\section*{Appendix A. The by-product ceiling for hydrogen reduction of a halide layer: a wrong argument and its repair}

\subsection*{A.1 Reaction, premises and model}

The hydrogen half-cycle of a metal atomic layer deposition process is taken to convert a halide layer into metal by the single reaction
\begin{equation}
\mathrm{MX}_n(\mathrm{s})+\frac{n}{2}\,\mathrm{H_2(g)}=\mathrm{M(s)}+n\,\mathrm{HX(g)} .
\label{eq:rxn}
\end{equation}
The extent of reaction $\xi$ counts moles of metal formed, and every reaction quantity is per mole of metal. The temperature $T$ and total pressure $P$ are uniform and constant. The two solids are pure, separate phases whose chemical potentials are taken to be independent of pressure and layer thickness. The gases form an ideal mixture, so that a gas of partial pressure $p_i$ has the chemical potential
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},
\label{eq:mu}
\end{equation}
where $R$ is the gas constant and the standard pressure is $p^\circ=1$~bar. The standard reaction Gibbs energy and the equilibrium constant are
\begin{equation}
\Delta G^\circ=\mu_{\mathrm{M}}^\circ+n\mu_{\mathrm{HX}}^\circ-\mu_{\mathrm{MX}_n}^\circ-\frac{n}{2}\mu_{\mathrm{H_2}}^\circ ,
\qquad
K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:std}
\end{equation}
With $\Delta G=(\partial G/\partial\xi)_{T,P}$ and the rate $r=d\xi/dt$, the reaction produces entropy at the rate $-r\Delta G/T$, which by the second law cannot be negative. Reduction is therefore called \emph{allowed} when $\Delta G<0$, a term that makes no statement about its speed.

The setting is the reduction of $\mathrm{CoCl_2}$ by $\mathrm{H_2}$ in a purged reactor, for which $n=2$ and HX is HCl. The layer is represented by a model dichloride with an assumed reaction enthalpy $\Delta H^\circ=130$~kJ/mol and an assumed reaction entropy $\Delta S^\circ=160$~J/(mol\,K), both independent of temperature, and an assumed coverage of $\sigma=5$ metal atoms per nm$^2$. The numerical results below belong to this model and are not data for cobalt chloride. The reactor is at $T=550$~K and $P=1000$~Pa and is swept by pure hydrogen at a molar flow $F=0.0001$~mol/s. The question is whether the layer on an area $A=0.07$~m$^2$ is allowed to be reduced during a pulse of length $t_{\mathrm{p}}=5$~s.

\subsection*{A.2 The wrong attempt}

\textbf{The argument of this section contains a false line, and its conclusion is wrong.}

At fixed temperature and pressure the reduction is allowed when it lowers the Gibbs energy:
\begin{equation}
\Delta G<0 .
\tag{W1}\label{eq:w1}
\end{equation}
The attempt takes the Gibbs energy change to be the standard value of the products less that of the reactants:
\begin{equation}
\Delta G=\Delta G^\circ .
\tag{W2}\label{eq:w2}
\end{equation}
At the reactor temperature the model gives
\begin{equation}
\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ=+42.0\ \mathrm{kJ/mol}.
\tag{W3}\label{eq:w3}
\end{equation}
This quantity falls with temperature and changes sign at
\begin{equation}
T_0=\frac{\Delta H^\circ}{\Delta S^\circ}=812.5\ \mathrm{K}.
\tag{W4}\label{eq:w4}
\end{equation}
\textbf{Wrong answer:} hydrogen cannot reduce any of the layer at $550$~K, whatever the flow, and the reactor has to be heated above $812.5$~K.

\subsection*{A.3 The symptom}

The verdict contains neither the flow nor any pressure in the reactor, yet it depends on the standard pressure, which is a convention. Let $p^\circ$ be replaced by another reference $p^\ast$. The chemical potentials in Eq.~\eqref{eq:mu} must stay the same, so each gaseous standard potential gains $RT\ln(p^\ast/p^\circ)$. Reaction~\eqref{eq:rxn} creates $n-n/2=n/2$ moles of gas per mole of metal, and its standard Gibbs energy becomes
\begin{equation}
\Delta G^\ast=\Delta G^\circ+\frac{n}{2}RT\ln\frac{p^\ast}{p^\circ}.
\label{eq:shift}
\end{equation}
For $p^\ast=1$~Pa the model gives $\Delta G^\ast=-10.6$~kJ/mol. The reasoning of Section A.2 thus forbids the reduction when the standard state is one bar and allows it when the standard state is one pascal, for the same layer in the same gas. A criterion whose outcome changes with the reference pressure cannot be a condition on the reactor.

A direct evaluation of $G$ shows that the verdict is false even without a purge. Enclose $N_0$ moles of pure hydrogen with an excess of the dichloride at constant $T$ and $P$, and write $u=\xi/N_0$ and $\rho=P/p^\circ$. The gas then holds $N_0(1-u)$ moles of $\mathrm{H_2}$ and $2N_0u$ moles of HX, or $N_0(1+u)$ moles in all. Summing amount times chemical potential over the four species gives, for $g=[G(\xi)-G(0)]/(N_0RT)$,
\begin{equation}
g(u)=u\,\frac{\Delta G^\circ}{RT}+(1-u)\ln\frac{\rho(1-u)}{1+u}+2u\ln\frac{2\rho u}{1+u}-\ln\rho .
\label{eq:g}
\end{equation}
Its first two derivatives on $0<u<1$ are
\begin{equation}
g'(u)=\frac{\Delta G^\circ}{RT}+\ln\frac{4\rho u^2}{1-u^2},
\qquad
g''(u)=\frac{2}{u(1-u^2)}>0 .
\label{eq:gprime}
\end{equation}
As $u\to0$ the slope tends to $-\infty$ for any finite $\Delta G^\circ$, so the first increment of reduction in pure hydrogen lowers $G$. The Gibbs energy continues to fall until its single minimum, where $4\rho u^2=K(1-u^2)$, that is, at
\begin{equation}
u_{\mathrm{eq}}=\sqrt{\frac{K}{K+4\rho}} .
\label{eq:ueq}
\end{equation}
The model has $K=1.03 \times 10^{-4}$ and $\rho=0.010$. At equilibrium $5.06$\,\% of the hydrogen has been consumed in making metal, whereas the attempt predicts no reaction.

\subsection*{A.4 The faulty line}

The faulty line is Eq.~\eqref{eq:w2}. Equation~\eqref{eq:w1} is the second-law criterion, and Eqs.~\eqref{eq:w3} and \eqref{eq:w4} are correct statements about $\Delta G^\circ$. Equation~\eqref{eq:w2}, however, replaces each $\mu_i$ by $\mu_i^\circ$ and so discards the logarithm in Eq.~\eqref{eq:mu}. It evaluates the reaction as though hydrogen were supplied at 1~bar and the hydrogen halide had to be released into a gas already holding 1~bar of it. In the purged reactor the two partial pressures add up to $1000$~Pa, and the flow removes HX as it forms. The discarded term of HX, $nRT\ln(p_{\mathrm{HX}}/p^\circ)$, decreases without bound as $p_{\mathrm{HX}}\to0$, so at fixed hydrogen pressure it can outweigh any finite positive $\Delta G^\circ$.

\subsection*{A.5 The mended derivation}

An advance $d\xi$ changes the amounts of M, HX, $\mathrm{MX}_n$ and $\mathrm{H_2}$ by $d\xi$, $n\,d\xi$, $-d\xi$ and $-(n/2)\,d\xi$. Hence
\begin{equation}
\Delta G=\mu_{\mathrm{M}}+n\mu_{\mathrm{HX}}-\mu_{\mathrm{MX}_n}-\frac{n}{2}\mu_{\mathrm{H_2}} .
\label{eq:dgmu}
\end{equation}
The solids keep their standard potentials, and Eq.~\eqref{eq:mu} applies to the gases. The line that replaces Eq.~\eqref{eq:w2} is therefore
\begin{equation}
\Delta G=\Delta G^\circ+RT\ln Q,
\qquad
Q=\frac{(p_{\mathrm{HX}}/p^\circ)^{n}}{(p_{\mathrm{H_2}}/p^\circ)^{n/2}} .
\label{eq:dg}
\end{equation}
The condition $\Delta G<0$ is equivalent to $Q<K$. Taking the $n$th root of this inequality between positive quantities gives the by-product ceiling $p_{\mathrm{c}}$: under the premises of Section A.1, reduction is allowed if and only if
\begin{equation}
\boxed{\;\frac{p_{\mathrm{HX}}}{p^\circ}<\frac{p_{\mathrm{c}}}{p^\circ}
=\left(\frac{p_{\mathrm{H_2}}}{p^\circ}\right)^{1/2}\exp\left(-\frac{\Delta G^\circ}{nRT}\right).\;}
\label{eq:ceiling}
\end{equation}
The exponential contains $\Delta G^\circ/n$, the standard Gibbs energy per mole of HX, and the power of the hydrogen pressure is $1/2$ for every $n$. In terms of the ceiling, Eq.~\eqref{eq:dg} reads
\begin{equation}
\Delta G=nRT\ln\frac{p_{\mathrm{HX}}}{p_{\mathrm{c}}} .
\label{eq:dgceil}
\end{equation}

Both symptoms are now gone. A change of reference multiplies the prefactor $(p_{\mathrm{H_2}}p^\circ)^{1/2}$ of $p_{\mathrm{c}}$ by $(p^\ast/p^\circ)^{1/2}$, and by Eq.~\eqref{eq:shift} it divides the exponential by the same factor, leaving $p_{\mathrm{c}}$ unchanged. Moreover, $p_{\mathrm{c}}$ is positive for any finite $\Delta G^\circ$ and nonzero hydrogen pressure, so hydrogen free of HX lies below the ceiling.

To apply Eq.~\eqref{eq:ceiling} to the reactor, $p_{\mathrm{HX}}$ has to be found from a mass balance. Take $n=2$ and a well-mixed chamber that holds a fixed amount $N_{\mathrm{g}}$ of gas, with the same composition at the surface as in the outflow. The gas is pure hydrogen at $t=0$. The layer contains $N_{\mathrm{L}}=\sigma A/N_{\mathrm{A}}$ moles of metal, $N_{\mathrm{A}}$ being the Avogadro constant, and the process to be tested is its removal at the constant rate $r=N_{\mathrm{L}}/t_{\mathrm{p}}<F$. Each mole of metal adds one mole of gas net, so the outflow is $F+r$ and the mole fraction $x$ of HX obeys
\begin{equation}
N_{\mathrm{g}}\frac{dx}{dt}=2r-(F+r)x .
\label{eq:balance}
\end{equation}
With $w=r/F$, the solution is
\begin{equation}
x(t)=x_{\mathrm{s}}\left[1-e^{-(F+r)t/N_{\mathrm{g}}}\right],
\qquad
x_{\mathrm{s}}=\frac{2w}{1+w}.
\label{eq:xt}
\end{equation}
The partial pressures are $p_{\mathrm{HX}}=xP$ and $p_{\mathrm{H_2}}=(1-x)P$, so $Q=\rho x^2/(1-x)$. This increases with $x$, and $x$ approaches $x_{\mathrm{s}}$ from below. Throughout the pulse $Q$ therefore stays below its steady value
\begin{equation}
Q_{\mathrm{s}}=\frac{4\rho w^2}{1-w^2}.
\label{eq:qs}
\end{equation}
Comparison with Eq.~\eqref{eq:ueq} shows that $Q_{\mathrm{s}}<K$ is equivalent to $w<u_{\mathrm{eq}}$, or
\begin{equation}
t_{\mathrm{p}}>t_{\mathrm{c}}=\frac{N_{\mathrm{L}}}{F}\sqrt{1+\frac{4\rho}{K}} .
\label{eq:tc}
\end{equation}
This condition is necessary and sufficient for the reduction to be allowed in the steady state, and it is sufficient during the whole pulse for any $N_{\mathrm{g}}$. A positive $\Delta G^\circ$ thus sets the amount of hydrogen, $Ft_{\mathrm{c}}$, that must be exceeded to reduce one layer in steady flow.

\subsection*{A.6 The size of the error}

The model layer contains $N_{\mathrm{L}}=5.81 \times 10^{-7}$~mol of metal, which gives $w=0.00116$. The steady partial pressures are $p_{\mathrm{HX}}=2.32$~Pa and $p_{\mathrm{H_2}}=997.7$~Pa. At this hydrogen pressure Eq.~\eqref{eq:ceiling} gives $p_{\mathrm{c}}=101$~Pa, so the purge holds the by-product below its ceiling by a factor of $43.6$. The term that the attempt omitted is $RT\ln Q_{\mathrm{s}}=-76.5$~kJ/mol, larger in magnitude than the term it kept, and
\begin{equation}
\Delta G=\Delta G^\circ+RT\ln Q_{\mathrm{s}}=-34.5\ \mathrm{kJ/mol}.
\label{eq:result}
\end{equation}
\textbf{Correct answer for the model:} the reduction is allowed at $550$~K throughout the pulse. The attempt overstates the steady-state $\Delta G$ by $76.5$~kJ/mol and gives it the wrong sign. Equation~\eqref{eq:w2} would hold at $Q=1$, which at this total pressure requires an HX mole fraction $x=(\sqrt{1+4\rho}-1)/(2\rho)$, or $99.0$\,\%, against the $0.232$\,\% that the mass balance gives.

At fixed molar flow, total pressure and pulse length, $Q_{\mathrm{s}}$ is independent of temperature. Setting $\Delta H^\circ-T\Delta S^\circ+RT\ln Q_{\mathrm{s}}=0$ then gives the threshold temperature
\begin{equation}
T_1=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln Q_{\mathrm{s}}}=434.6\ \mathrm{K}.
\label{eq:t1}
\end{equation}
The threshold $T_0$ of the attempt is too high by $378$~K, and the attempt wrongly rejects every temperature between $T_1$ and $T_0$. Table~\ref{tab:error} evaluates both criteria at five temperatures. The standard Gibbs energy is positive in every row, but in all rows except the first the ceiling exceeds the steady HX pressure and $t_{\mathrm{c}}$ is shorter than the pulse.

Over what range of temperature do the two criteria disagree? The figure shows the attempt's $\Delta G^\circ$ and the steady-flow $\Delta G^\circ+RT\ln Q_{\mathrm{s}}$ of the model against temperature, at fixed $P=1000$~Pa, $F=0.0001$~mol/s and $t_{\mathrm{p}}=5$~s. The mended line lies lower and falls more steeply, crossing zero at $T_1=434.6$~K while the attempt's line stays positive up to $T_0=812.5$~K, so between these crossings the attempt forbids a reduction that is allowed.

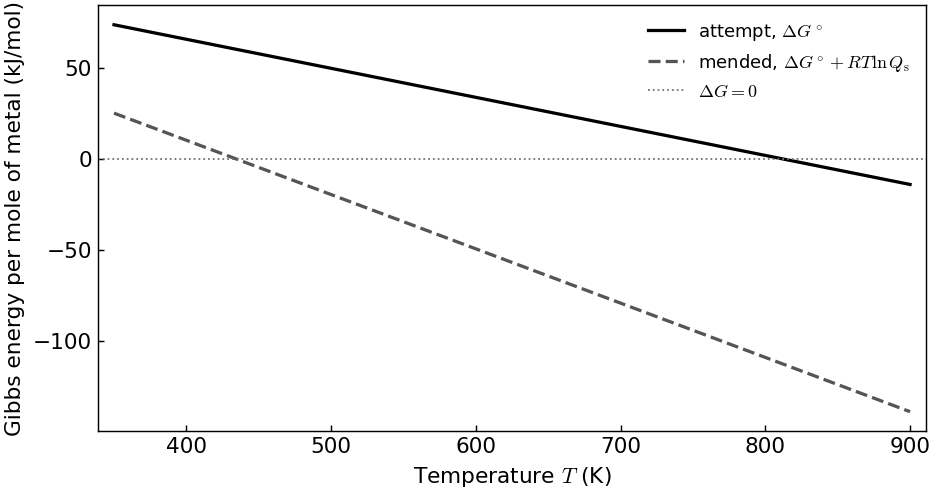

\begin{table}[ht]
\centering
\caption{Model dichloride in steady flow with $p_{\mathrm{HX}}=2.32$~Pa and $t_{\mathrm{p}}=5$~s. The columns $\Delta G$, $p_{\mathrm{c}}$ and $t_{\mathrm{c}}$ follow from Eqs.~\eqref{eq:dg}, \eqref{eq:ceiling} and \eqref{eq:tc}.}
\label{tab:error}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\Delta G^\circ$ (kJ/mol) & $\Delta G$ (kJ/mol) & $p_{\mathrm{c}}$ (Pa) & $t_{\mathrm{c}}$ (s) & Allowed \\
\hline
$400$ & $66.0$ & $10.3$ & $0.490$ & $23.7$ & no \\
$450$ & $58.0$ & $-4.6$ & $4.30$ & $2.70$ & yes \\
$500$ & $50.0$ & $-19.6$ & $24.4$ & $0.475$ & yes \\
$550$ & $42.0$ & $-34.5$ & $101$ & $0.115$ & yes \\
$600$ & $34.0$ & $-49.5$ & $331$ & $0.0356$ & yes \\
\hline
\end{tabular}
\end{table}

The dependence on the assumed thermochemistry also follows from Eq.~\eqref{eq:ceiling}. If the halide is more stable than assumed by $\delta$ per mole of metal, $\Delta G^\circ$ rises by $\delta$ and the ceiling is multiplied by $\exp[-\delta/(nRT)]$. At $550$~K the ceiling falls tenfold for each $21.1$~kJ/mol, and the steady reduction remains allowed for $\delta<34.5$~kJ/mol.

The ceiling falls as well when hydrogen is replaced by an inert purge gas. For $n=2$, Eq.~\eqref{eq:dg} gives $\Delta G>0$ once $p_{\mathrm{H_2}}<p_{\mathrm{HX}}^2/(Kp^\circ)$, and the reverse reaction, chlorination of the metal, is then the allowed direction. If HX remained at $2.32$~Pa, the model would reach this point at a hydrogen pressure of $0.525$~Pa. The bound is positive for every finite $K$ and nonzero $p_{\mathrm{HX}}$, including $K>1$, so a negative $\Delta G^\circ$ is neither necessary nor sufficient for the reduction to be allowed.